Bulk plasmon dispersion with an exchange-correlation correction

1. Premises and conventions

• Uniform, unpolarised electron gas at zero temperature: N electrons of mass m in a periodic volume V, density n = N/V, uniform neutralising background. The limit V → ∞ at fixed n is taken at the end. Closed momentum shells make the non-interacting ground state non-degenerate.
• SI units; e is the elementary charge. The wavevector q has magnitude q and points along x.
• The Coulomb energy of a pair is w(r) = e²/(4πε₀r), with Fourier transform v(q) = e²/(ε₀q²) for q ≠ 0. The background removes the component at q = 0.
• Fermi quantities: kF = (3π²n)^(1/3), vF = ħkF/m, EF = ħ²kF²/(2m).
• Plasma frequency: ωp² = ne²/(ε₀m), and Ep = ħωp.
• The density response χ is the induced number density divided by the applied potential energy. χ₀ is its value for non-interacting electrons (Lindhard function).
• Exchange and correlation enter through a real local-field factor G(q), taken as independent of frequency:

  χ = χ₀ / [1 − v(1 − G)χ₀],  G(q) = A(q/kF)² + o(q²).

• The dispersion coefficient α is defined by

  E(q) = Ep + α ħ²q²/m + o(q²).

Plan: expand χ₀ at high frequency, solve for the zero of the dielectric function with A left open, then derive A for exchange.

2. High-frequency expansion of χ₀

With ε(k) = ħ²k²/(2m) and occupation f(k) = 1 for k < kF, 0 otherwise,

  χ₀ = (2/V) Σₖ [f(k) − f(k+q)] / [ħω + ε(k) − ε(k+q)].

The factor 2 counts spin. In the term with f(k+q), substitute k → −k−q. Since f and ε are even, both terms then carry f(k). Define

  Δ = ε(k+q) − ε(k) = ħ²qkₓ/m + ħ²q²/(2m).

The two fractions combine:

  1/(ħω − Δ) − 1/(ħω + Δ) = 2Δ/[(ħω)² − Δ²].

Let ⟨…⟩F be the average over the Fermi sphere. Because 2Σₖ f(k) = N,

  χ₀ = n ⟨2Δ/[(ħω)² − Δ²]⟩F.

Inside the sphere |Δ| ≤ ħ²(2qkF + q²)/(2m). For ħω above this bound the geometric series converges:

  χ₀ = n [2⟨Δ⟩F/(ħω)² + 2⟨Δ³⟩F/(ħω)⁴ + …].

Write Δ = a + b with a = ħ²qkₓ/m and b = ħ²q²/(2m). Odd powers of a average to zero. Also ⟨kₓ²⟩F = ⟨k²⟩F/3 = kF²/5, so ⟨a²⟩F = ħ²q²vF²/5. Hence

  ⟨Δ⟩F = b,
  ⟨Δ³⟩F = 3b⟨a²⟩F + b³ = b[(3/5)ħ²q²vF² + b²].

Since 2b/ħ² = q²/m,

  χ₀ = (nq²/mω²) [1 + K(q)/ω² + …],
  K(q) = (3/5)q²vF² + (ħq²/2m)².

The next term contains ⟨Δ⁵⟩F. Its lowest order in q is proportional to b⟨a⁴⟩F and thus to q⁶, so relative to the leading term it is of order q⁴. At fixed ω, therefore,

  vχ₀ = (ωp²/ω²) [1 + (3/5)q²vF²/ω² + O(q⁴)].  (I)

3. Plasmon condition

The dielectric function follows from 1/ε = 1 + vχ. Insert the local-field form of χ:

  1/ε = [1 + Gvχ₀] / [1 − (1 − G)vχ₀],

  ε = 1 − vχ₀/(1 + Gvχ₀).

A longitudinal mode exists without an applied field where ε = 0:

  (1 − G) vχ₀ = 1.  (II)

Put (I) and G = A(q/kF)² into (II):

  ω² = ωp² [1 − A(q/kF)²] [1 + (3/5)q²vF²/ω²] + o(q²).

At q = 0 this gives ω = ωp. The term with ω² in its denominator already carries q², so replacing ω² by ωp² there changes the result at order q⁴. Thus

  ω² = ωp² + q² [(3/5)vF² − Aωp²/kF²] + o(q²).

Take the square root to first order in q² and multiply by ħ:

  E(q) = Ep + (ħ²q²/2Ep) [(3/5)vF² − Aωp²/kF²] + o(q²).

Compare with the definition of α:

  α = (m/2Ep) [(3/5)vF² − Aωp²/kF²].

First term: mvF²/2 = EF gives 3EF/(5Ep).
Second term: mωp²/kF² = mEp²/(ħ²kF²) = Ep²/(2EF) gives −AEp/(4EF).
Taking out the first term as a common factor,

  α = (3EF/5Ep) [1 − (5/12)A(Ep/EF)²].  (III)

For G = 0 (random-phase approximation) the bracket is 1. A positive A lowers α.

4. How the ω⁻⁴ term of χ fixes G

The exchange value of A is defined here by one requirement: to first order in e², the local-field form must reproduce the ω⁻⁴ term of the response of the interacting gas. The G fixed in this way is then used at ω = ωp.

Expand the local-field form in powers of χ₀:

  χ = χ₀ + v(1 − G)χ₀² + …

Each χ₀ starts at ω⁻², so the omitted terms start at ω⁻⁶. Therefore

  χ = (nq²/mω²) {1 + [K + ωp²(1 − G)]/ω² + …}.  (IV)

For the interacting gas let |0⟩ be the ground state and |j⟩ the excited states, with excitation energies ħωⱼ. With ρ = Σₗ exp(−iqxₗ), linear response gives

  χ = (2/ħV) Σⱼ ωⱼ |⟨j|ρ|0⟩|² / (ω² − ωⱼ²).

Define the moments Sₚ = Σⱼ ωⱼᵖ |⟨j|ρ|0⟩|². Taking S₁ and S₃ as finite and the expansion as valid through ω⁻⁴,

  χ = (2/ħV) [S₁/ω² + S₃/ω⁴ + …].  (V)

Both moments follow from double commutators. For an operator B whose strength Σⱼ ωⱼ|⟨j|B|0⟩|² equals that of B†, inserting a complete set of states gives

  ⟨[B†, [H, B]]⟩ = 2ħ Σⱼ ωⱼ |⟨j|B|0⟩|².

For ρ, and for J below, inversion symmetry supplies this equality, since taking the adjoint reverses q.

Let eₗ = exp(−iqxₗ), let vₗ be the x velocity operator of electron l, and let

  J = Σₗ ½(vₗeₗ + eₗvₗ).

The interaction U commutes with ρ, so the kinetic energy T alone contributes:

  [H, ρ] = −ħqJ.

First moment: [eₗ*, vₗ] = −(ħq/m)eₗ* gives [ρ†, J] = −Nħq/m. So ⟨[ρ†, [H, ρ]]⟩ = Nħ²q²/m and

  S₁ = Nħq²/(2m).

Third moment: the matrix element of [H, ρ] between |j⟩ and |0⟩ gives ωⱼ²|⟨j|ρ|0⟩|² = q²|⟨j|J|0⟩|². So

  S₃ = (q²/2ħ) ⟨[J†, [T + U, J]]⟩.

Kinetic part. J lowers the momentum of one electron by ħq and J† raises it again, so [J†, [T, J]] is a sum of functions of the single-electron momenta. The non-interacting ground state is an eigenstate of this sum. Its expectation value thus has no first-order change in e², and it keeps the non-interacting value. By Section 2 it contributes K to S₃/S₁.

Interaction part. With ∂ₗ = ∂/∂xₗ,

  [U, J] = (iħ/m) Σⱼ eⱼ ∂ⱼU,

where j now labels electrons. Commuting with J† differentiates once more:

  [J†, [U, J]] = (ħ²/m²) Σₗⱼ eₗ* ∂ₗ(eⱼ ∂ⱼU).

The derivative of eⱼ appears for l = j and yields −iq Σⱼ ∂ⱼU. This sum vanishes because U depends on coordinate differences. What remains is Σₗⱼ eₗ*eⱼ ∂ₗ∂ⱼU.

For l ≠ j, ∂ₗ∂ⱼU = −wₓₓ(rₗ − rⱼ), where wₓₓ = ∂²w/∂x². For l = j, ∂ⱼ²U is the sum of wₓₓ over all partners of j. Together, with the sine parts cancelling in pairs,

  Σₗⱼ eₗ*eⱼ ∂ₗ∂ⱼU = Σ_{l≠j} wₓₓ(rₗ − rⱼ) {1 − cos[q(xₗ − xⱼ)]}.

Let g(r) be the pair distribution function, normalised to 1 for uncorrelated electrons. Then

  ⟨Σ_{l≠j} …⟩ = Nn ∫d³r g(r) wₓₓ(r) [1 − cos(qx)].

Split g = 1 + (g − 1). In the part with 1, the background makes ∫d³r wₓₓ = 0, and −∫d³r wₓₓ cos(qx) = q²v(q) = e²/ε₀. Multiplied by n this is mωp². Dividing S₃ by S₁ gives

  S₃/S₁ = K + ωp² + (n/m) ∫d³r (g − 1) wₓₓ [1 − cos(qx)].

Equations (IV) and (V) agree through ω⁻⁴ if

  G(q) = −(n/mωp²) ∫d³r (g − 1) wₓₓ [1 − cos(qx)].  (VI)

The interaction part of S₃ carries a factor e² already, so to first order g is taken from the non-interacting ground state.

5. The exchange value of A

Pair function. In a Slater determinant of plane waves, electrons of opposite spin are uncorrelated. For equal spins the pair function is 1 − F², where F is the normalised one-particle density matrix:

  F(r) = (3/kF³) ∫₀^kF dk k² sin(kr)/(kr) = 3j₁(z)/z,  z = kFr,

with j₁(z) = sin z/z² − cos z/z. Half of all pairs have equal spin, so

  g − 1 = −½F² = −(9/2) j₁(z)²/z².

Small q. For r ≠ 0 and μ = x/r,

  wₓₓ = (e²/4πε₀) (3μ² − 1)/r³.

The contact term of wₓₓ at r = 0 drops out because 1 − cos(qx) vanishes there. Next, 1 − cos(qx) is bounded by q²x²/2 and approaches it as q → 0. With this bound the radial integrand is finite at small r and falls at least as fast as r⁻³ at large r, so dominated convergence allows the limit under the integral.

The angular average is

  ⟨μ²(3μ² − 1)⟩ = 3/5 − 1/3 = 4/15.

Insert this in (VI), with d³r = 4πr² dr times the angular average and ne²/(ε₀mωp²) = 1:

  G = −(q²/2)(4/15) ∫₀^∞ dr r(g − 1) + o(q²)
   = (3/5)(q/kF)² ∫₀^∞ dz j₁(z)²/z + o(q²).

Radial integral. With j₀ = sin z/z, the recurrences are j₀′ = −j₁ and j₁′ = j₀ − 2j₁/z. Hence

  d(j₀² + j₁²)/dz = −2j₀j₁ + 2j₁j₀ − 4j₁²/z = −4j₁²/z.

The sum j₀² + j₁² is 1 at z = 0 and tends to 0 as z → ∞, so the integral equals 1/4. Therefore

  A = (3/5)(1/4) = 3/20.

6. Result

With A = 3/20 the product (5/12)A is 1/16, and (III) becomes

  α = (3EF/5Ep) [1 − (Ep/4EF)²].  (VII)

The correction can be written through the density alone. With the Bohr radius a₀ = 4πε₀ħ²/(me²) and n = kF³/(3π²),

  Ep² = 4ħ⁴kF³/(3πm²a₀),  EF² = ħ⁴kF⁴/(4m²),

  (Ep/4EF)² = 1/(3πkFa₀).

Since 1/a₀ is proportional to e², the relative correction is of first order in e², the order to which G was derived. It grows as the density falls. In this model α changes sign at Ep = 4EF.

The dispersion coefficient α is plotted against the density n for the free-electron mass, without the local field (G = 0) and with exchange from (VII). The two curves draw apart as the density falls, and the one with exchange crosses zero at n = 2.72 × 10²⁰ cm⁻³, where Ep = 4EF.

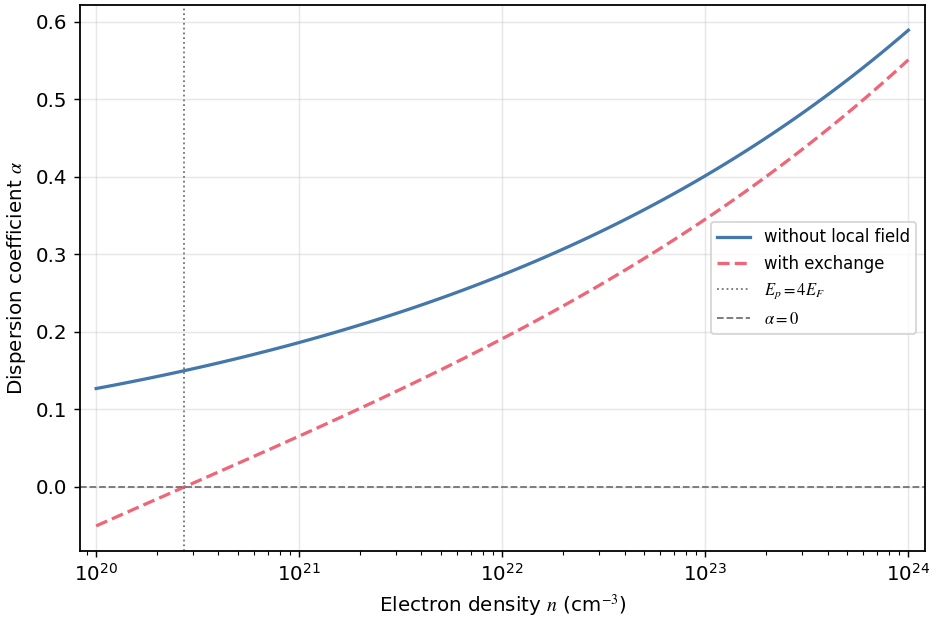

7. Numerical illustration: interior of a model metal line

Treat the interior of a wiring-metal line as the uniform gas above, with an assumed electron density n = 1.8 × 10²³ cm⁻³ and the free-electron mass. The numbers belong to this model.

  kF = 1.75 Å⁻¹
  EF = 11.6 eV
  Ep = 15.8 eV
  (Ep/4EF)² = 0.115

Without the local field, α = 3EF/(5Ep) = 0.443. With exchange, (VII) gives α = 0.392.

At q = 0.5 Å⁻¹ the upper bound on |Δ| is 7.61 eV. This lies below Ep, as the expansion of χ₀ at ω = ωp requires. The quadratic term αħ²q²/m raises the plasmon energy by 0.843 eV without the local field and by 0.747 eV with exchange.